Dear Clara,

Orbiting makes the classical deflection angle of a slow pair diverge at one impact parameter. The transport cross-sections stay finite, and I show this by way of a failed attempt.

CONVENTIONS AND MODEL

The potential is V(r) = 4ε[(s/r)¹² − (s/r)⁶]. E > 0 is the relative kinetic energy at infinity, b the impact parameter, μ the reduced mass and v the relative speed at infinity. The deflection angle χ is negative for net attraction, and

Q_l = 2π ∫ (1 − cos^l χ) b db, b from 0 to ∞, l = 1, 2, …

The setting is a model of hydrogen process gas: structureless, distinguishable molecules of mass 2.016 amu, with assumed ε/k_B = 37 K and assumed s = 0.29 nm. I take E = 0.4 ε, and a gas temperature T = 300 K for the thermal average

⟨Q₁⟩ = ½ ∫ t² e^(−t) Q₁ dt, t = E/(k_B T), t from 0 to ∞.

The first Chapman–Enskog diffusion coefficient D is proportional to 1/⟨Q₁⟩.

WRONG ATTEMPT (its conclusion is false)

(i) For E < 4ε/5 there is an impact parameter b_orb at which χ → −∞.
(ii) The integrand of Q₁ contains χ, so it grows without bound at b_orb.
(iii) An unbounded integrand gives an infinite integral, so Q₁ = ∞ at E = 0.4 ε and at every other energy below 4ε/5.
(iv) A thermal gas has pairs at these energies, so ⟨Q₁⟩ = ∞ and D = 0.

THE SYMPTOM

In the centre-of-mass frame a collision removes the momentum μv(1 − cos χ) from the original direction, which is at most 2μv. A ring b_orb ± w has the area 4π b_orb w, so it adds at most 8π b_orb w to Q₁. For w = 0.01 nm, with b_orb from step 1 below, that is 0.146 nm². The attempt draws an infinite amount from this ring.

THE FAULTY LINE

Line (ii) is faulty. The angle enters through its cosine, and 0 ≤ 1 − cos^l χ ≤ 2 for every real χ. The inference in (iii) is false as well: ln² y is unbounded at y = 0, yet its integral from 0 to 1 is 2.

MENDED DERIVATION

Step 1: the orbit. The effective potential is V + Eb²/r². On a circular orbit it equals E and its slope vanishes, so V′ = 2Eb²/r³. With x = (s/r)⁶ this gives

E = V + rV′/2 = 4ε(2x − 5x²).

The right side peaks at x = 1/5, that is at r = 5^(1/6) s, with the value 4ε/5. The curvature of the effective potential on the orbit is

V″ + (3/r)V′ = −96 ε x(1 − 5x)/r²,

which is negative for x < 1/5. Each energy 0 < E < 4ε/5 therefore has one unstable orbit, at

x₀ = [1 − √(1 − 5E/(4ε))]/5, r₀ = s x₀^(−1/6), b_orb² = 3r₀²(1 − 2x₀)/(2 − 5x₀).

Here r₀ = 0.465 nm and b_orb = 0.580 nm.

Step 2: the divergence. Let r_m be the closest approach and F = 1 − V/E − b²/r². Then

χ = π − 2b ∫ dr/(r²√F), r from r_m to ∞.

Near r₀ and b_orb, to leading order,

F = A(r − r₀)² − (b² − b_orb²)/r₀², A = 12(1 − 5x₀)/[(2 − 5x₀)r₀²].

For b > b_orb the path turns back just outside r₀, and the integral of dr/√F grows as −ln(b − b_orb)/(2√A). For b < b_orb the path crosses the region on both sides of r₀, and the growth is twice as large. Hence, up to constants,

χ = a ln(b/b_orb − 1) for b > b_orb,
χ = 2a ln(1 − b/b_orb) for b < b_orb,
a = b_orb/(r₀²√A) = ½ √[(1 − 2x₀)/(1 − 5x₀)].

Here a = 0.559.

Step 3: the ring. Let p be a or 2a, y the distance from b_orb on one side, and φ the angle at y = w. The logarithmic law gives the mean

(1/w) ∫ {1 − cos[φ + p ln(y/w)]} dy = 1 − (cos φ + p sin φ)/(1 + p²), y from 0 to w.

The mean is finite, so the ring's share of Q₁ vanishes with w.

Towards the left, as b approaches b_orb from below, χ keeps falling, while 1 − cos χ only swings between 0 and 2. Both curves follow the logarithmic law for b < b_orb at E = 0.4 ε, with its additive constant set to zero. Another constant would shift the angle and the phase of the swings, but not their bounds.

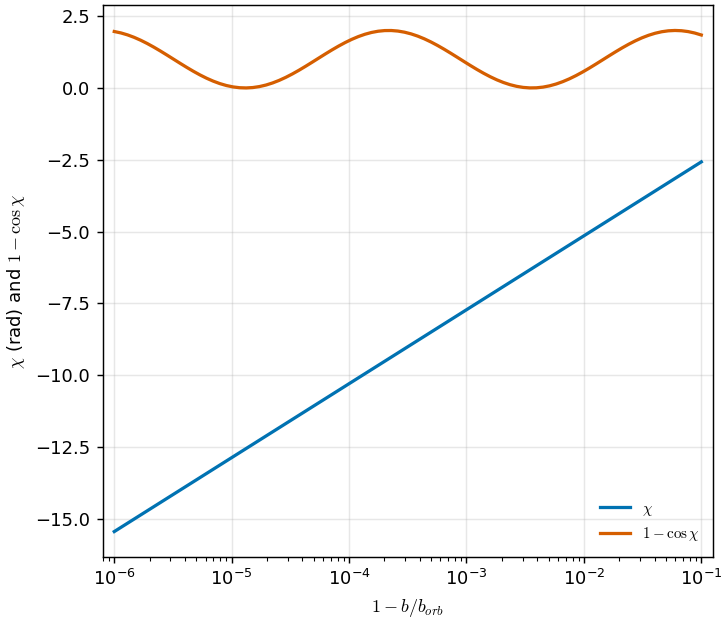

Step 4: the whole integral. From here on x = (s/r_m)⁶ and q = 4εx/E. The condition F = 0 at r_m gives

b² = r_m²B, B = 1 + q(1 − x),
d(b²)/dx = −(s²/3) x^(−4/3) [1 − (4ε/E)(2x − 5x²)].

The bracket lies between 0 and 1 for 0 < x < x₀, so b falls steadily to b_orb as x rises to x₀. With r_m/r = u = sin θ,

χ = π − 2√B ∫ dθ/√G, θ from 0 to π/2,
G = 1 − qu²(1 + u²) + qxu²(1 + u² + u⁴ + u⁶ + u⁸).

Take q ≤ 1/4. Then x ≤ E/(16ε) < 1/5, so 1 − 2q ≤ G ≤ 1 ≤ B ≤ 1 + q. It follows that χ ≤ 0 and

|χ| ≤ π{√[(1 + q)/(1 − 2q)] − 1} ≤ 4πq[√(5/2) − 1].

The last step replaces a convex function, zero at q = 0, by its chord up to q = 1/4.

Let r_c and b_c belong to q = 1/4, so that r_c = s(16ε/E)^(1/6) and b_c² ≤ 5r_c²/4. The disc b < b_c adds at most 2πb_c² to Q_l. Outside it, 1 − cos^l χ ≤ l(1 − cos χ) ≤ lχ²/2, and the bound on |χ| can be integrated over x. Together,

Q_l ≤ C_l (16ε/E)^(1/3) s², C_l = 5π/2 + l(π³/10)[√(5/2) − 1]².

Every Q_l is finite for 0 < E < 4ε/5, although χ diverges.

SIZE OF THE ERROR

At E = 0.4 ε the attempt gives Q₁ = ∞, while the derivation gives Q₁ ≤ 2.56 nm². The error is infinite.

For the gas, put τ = ε/(k_B T). Inserting the bound and e^(−t) ≤ 1, the energies below 4ε/5 add to ⟨Q₁⟩ at most

(3/16) C₁ s² (16τ)^(1/3) (4τ/5)^(8/3) = 3.66 × 10⁻⁴ nm²

at 300 K. The attempt made this part infinite and drew D = 0 from it. Orbiting gives no ground for that conclusion.

TEST OF CLASSICAL VALIDITY

With κ = √(2μE)/ħ, the angular momentum is ħκb, so one unit ħ corresponds to a step 1/κ in b. Here κb_orb = 4.55, fewer than 5 units. As a criterion, I require χ to change by less than one radian per step. By the logarithmic law, extended to these distances, this needs

b − b_orb > a/κ outside, b_orb − b > 2a/κ inside.

The ring that fails reaches from b_orb − 2a/κ to b_orb + a/κ. It is 0.214 nm wide, more than a quarter of b_orb. Since 1 − cos χ can be anything from 0 to 2 there, up to 1.46 nm² of Q₁ rests on classical paths that fail the criterion. At this energy the finite Q₁ is thus a result of classical mechanics for the model, and the orbiting ring should not be read as a resolved feature of the hydrogen model.

Yours,
Anton